Efficiency of mean-shift importance sampling for a linear failure boundary

A memory cell that fails very rarely produces almost no failures in a plain Monte Carlo run. Mean-shift importance sampling draws the transistor deviations around a point where failures are frequent and corrects each failure by a weight. This text derives how many samples the method needs for a prescribed relative error, and which shift needs the fewest.

1. Premises and conventions

The cell has d independent, normally distributed deviations V₁, …, V_d with zero mean and standard deviations σ₁, …, σ_d. The write margin W is linear in them:

W = W₀ − Σ cᵢVᵢ, with W₀ > 0.

A write failure is the event W ≤ 0. Define

xᵢ = Vᵢ/σᵢ, σ_W = √(Σ cᵢ²σᵢ²), aᵢ = cᵢσᵢ/σ_W, β = W₀/σ_W.

The xᵢ are independent standard normal variables, the vector a has length 1, and the failure condition becomes

a·x ≥ β.

The boundary is therefore a plane at distance β from the origin, and a is its unit normal. A "β-sigma failure" here means this one-sided event.

Let φ(u) = exp(−u²/2)/√(2π) be the standard normal density and Φ its cumulative distribution. Write Q(u) = Φ(−u) for the upper tail. Since a has length 1, a·x is itself standard normal, so the failure probability is

p = Q(β).

2. The weighted estimator

Draw n independent vectors x from a normal distribution with mean μ and unchanged unit variances. With φ_d denoting the d-dimensional standard normal density, the weight is the ratio of the original density to the sampling density:

w(x) = φ_d(x)/φ_d(x − μ) = exp(−μ·x + |μ|²/2).

Let I(x) be 1 for a failure and 0 otherwise. The estimate of p is the average of I·w over the n samples. Its expectation is

∫ I(x) w(x) φ_d(x − μ) dx = ∫ I(x) φ_d(x) dx = p,

so it is unbiased. Let M be the second moment of one term, that is, the expectation of (I·w)² under the shifted distribution. One term has variance M − p², and the average of n independent terms has variance (M − p²)/n.

Define the relative error ε as the standard deviation of the estimate divided by p. Then ε² = (M/p² − 1)/n, or

n = (M/p² − 1)/ε². (1)

The task is now to find M.

3. The second moment

Because I² = I, one factor of the sampling density cancels:

M = ∫ I(x) φ_d(x)²/φ_d(x − μ) dx = ∫ I(x) φ_d(x) exp(−μ·x + |μ|²/2) dx.

Completing the square gives φ_d(x) exp(−μ·x) = φ_d(x + μ) exp(|μ|²/2). Hence

M = exp(|μ|²) ∫ I(x) φ_d(x + μ) dx.

Substitute y = x + μ. The integrand becomes the standard normal density of y, and the failure condition a·x ≥ β becomes a·y ≥ β + a·μ. Therefore

M = exp(|μ|²) Q(β + a·μ). (2)

Split μ into a part m·a along the normal and a part μ⊥ perpendicular to it. Then a·μ = m and |μ|² = m² + |μ⊥|². The perpendicular part multiplies M by exp(|μ⊥|²), which is at least 1, and changes nothing else. The best choice is μ⊥ = 0, which leaves

M(m) = exp(m²) Q(β + m). (3)

The number d of deviations has dropped out. For a mean placed on the boundary at its point nearest the origin, m = β and

M(β) = exp(β²) Q(2β) = exp(β²) Φ(−2β). (4)

4. The tail function for large argument

To simplify M(β)/p², write the tail as a multiple of the density. With u = x + t and x > 0 now a scalar,

Q(x) = ∫₀^∞ φ(x + t) dt = φ(x) ∫₀^∞ exp(−xt − t²/2) dt.

Setting s = xt gives

Q(x) = φ(x) g(x)/x, g(x) = ∫₀^∞ exp(−s) exp(−s²/(2x²)) ds. (5)

For y > 0, integrating exp(−t) < 1 from 0 to y gives exp(−y) > 1 − y. Integrating this new inequality once more gives exp(−y) < 1 − y + y²/2. Use both with y = s²/(2x²). The required integrals are ∫₀^∞ exp(−s) s² ds = 2 and ∫₀^∞ exp(−s) s⁴ ds = 24, so

1 − 1/x² < g(x) < 1 − 1/x² + 3/x⁴. (6)

Also g(x) < 1, because the second exponential in (5) is below 1 for s > 0.

5. Sample count for a shift to the boundary

Insert (5) into (4) and divide by p²:

M(β)/p² = exp(β²) · [φ(2β) g(2β)/(2β)] · β²/[φ(β)² g(β)²].

The exponentials cancel: exp(β²) φ(2β)/φ(β)² = √(2π) exp(β² − 2β² + β²) = √(2π). What remains is

M(β)/p² = β √(π/2) · g(2β)/g(β)². (7)

For β > 1, the bounds on g enclose this ratio:

β √(π/2) [1 − 1/(4β²)] < M(β)/p² < β √(π/2)/(1 − 1/β²)². (8)

The expansion of (7) follows from g(x) = 1 − 1/x² + O(1/x⁴). The numerator contributes −1/(4β²) and the squared denominator contributes +2/β², so

M(β)/p² = β √(π/2) [1 + 7/(4β²) + O(1/β⁴)].

The correction to the ratio itself is of order 1/β. It vanishes for large β, whereas the −1 in (1) does not. Keeping the terms that do not vanish gives the sample rule

n ≈ [β √(π/2) − 1]/ε². (9)

The linear growth with β can be read from the weights. Let t = a·x − β be the distance of a sample beyond the boundary. For m = β, t is standard normal and

w = exp(−β²/2) exp(−βt).

The weight falls by a factor e over a distance 1/β. For large β, the density of t can be replaced by φ(0) = 1/√(2π) over that short distance. Apart from powers of the common prefactor exp(−β²/2), the mean of I·w is then 1/(β√(2π)) and its second moment is 1/(2β√(2π)). The second moment divided by the squared mean is β√(π/2), in agreement with (7).

For comparison, plain Monte Carlo has μ = 0 and w = 1, hence M = p and

n_plain = (1/p − 1)/ε². (10)

Since g(β) < 1, equation (5) gives 1/p > β√(2π) exp(β²/2). The plain sample count thus grows at least as fast as β exp(β²/2), while the shifted count grows in proportion to β.

6. The best shift

At fixed p and ε, the smallest n belongs to the smallest M(m). Minimise its logarithm,

L(m) = m² + ln Q(β + m).

Define h(x) = φ(x)/Q(x). Because Q′ = −φ, the derivative is

L′(m) = 2m − h(β + m). (11)

To show that there is one minimum, differentiate h. With φ′ = −xφ,

h′ = h² − xh = h(h − x).

Both bounds on h′ come from a standard normal variable T restricted to T > x. Its mean is ∫ₓ^∞ tφ(t) dt/Q(x) = h(x), which exceeds x, so h′ > 0. Integration by parts gives its mean square as 1 + xh(x). Its variance is therefore 1 + xh − h² = 1 − h′. A variance of a spread-out variable is positive, so h′ < 1. Together,

0 < h′ < 1, and hence 1 < L″ < 2. (12)

At m = β, L′(β) = 2β − h(2β) is negative because h(2β) > 2β. Since L′ rises with a slope above 1, it crosses zero once, at some m* > β. This is the minimum over all m.

Write m* = β + δ. The slope bound gives δ < h(2β) − 2β. From (5), h(x) = x/g(x), and (6) turns this into

h(x) = x + 1/x + O(1/x³).

So δ is at most of order 1/β. The condition L′(m*) = 0 reads

2β + 2δ = (2β + δ) + 1/(2β + δ) + O(1/β³).

Subtract 2β + δ from both sides. Because δ is of order 1/β, replacing 1/(2β + δ) by 1/(2β) changes it by order 1/β³. Therefore

m* = β + 1/(2β) + O(1/β³). (13)

The best mean lies slightly inside the failure region. The benefit over m = β follows from Taylor's theorem about m*, where L′ vanishes: L(β) − L(m*) = L″(ξ)δ²/2 for some ξ between β and m*. With (12),

δ²/2 < ln[M(β)/M(m*)] < δ². (14)

Since δ tends to zero as 1/(2β), the ratio of the two second moments tends to 1. For large β, moving the mean from the boundary to the optimum saves a vanishing fraction of the second moment.

7. Illustration: a 5-sigma write failure at 10 % relative error

Take a model cell with two deviations that lower the write margin: V₁ is a rise of the pass-gate threshold voltage, and V₂ is a fall in the magnitude of the pull-up threshold voltage. The assumed standard deviations are σ₁ = 32 mV and σ₂ = 40 mV, and the assumed sensitivities are c₁ = 1 and c₂ = 0.6.

The margin then has the standard deviation σ_W = 40 mV. The condition β = 5 fixes the nominal margin at W₀ = βσ_W = 200 mV.

The shift to the boundary is μ = βa. In volts, the mean of Vᵢ is βσᵢaᵢ = βcᵢσᵢ²/σ_W, which gives 128 mV for V₁ and 120 mV for V₂. Inserting these means into the margin gives W = 0, as required.

The failure probability is p = Q(β) = 2.87 × 10⁻⁷. Equation (4) gives M(β) = 5.49 × 10⁻¹³, so M(β)/p² = 6.68. The sample counts, rounded up to whole samples where the count is below one thousand, are:

• Plain Monte Carlo, equation (10): n = 3.49 × 10⁸
• Shift to the boundary, equations (1) and (4): n = 568
• Shift to the boundary, sample rule (9): n = 527
• Best shift, equations (1) and (3): n = 565

The shift to the boundary reduces the sample count by a factor of 6.14 × 10⁵. The sample rule gives a slightly smaller count than the full formula; using its count would yield a relative error of 10.4 % instead of 10 %.

The best shift, from the zero of (11), is m* = 5.097, while β + 1/(2β) gives 5.100. For this model cell, placing the mean on the boundary and drawing 568 samples meets the 10 % target.

The minimisation over the shift in section 6 is illustrated by the sample count from equations (1) and (3), plotted against m for β = 5 and a relative error of 10 %. The count falls steeply from its plain Monte Carlo value at m = 0, passes through a minimum close to the boundary m = β, and rises steeply again when the mean is moved far into the failure region.

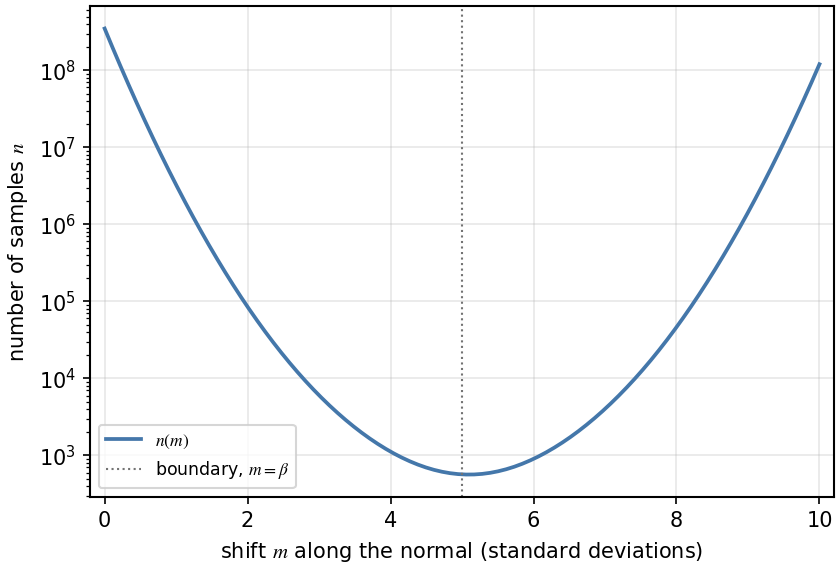

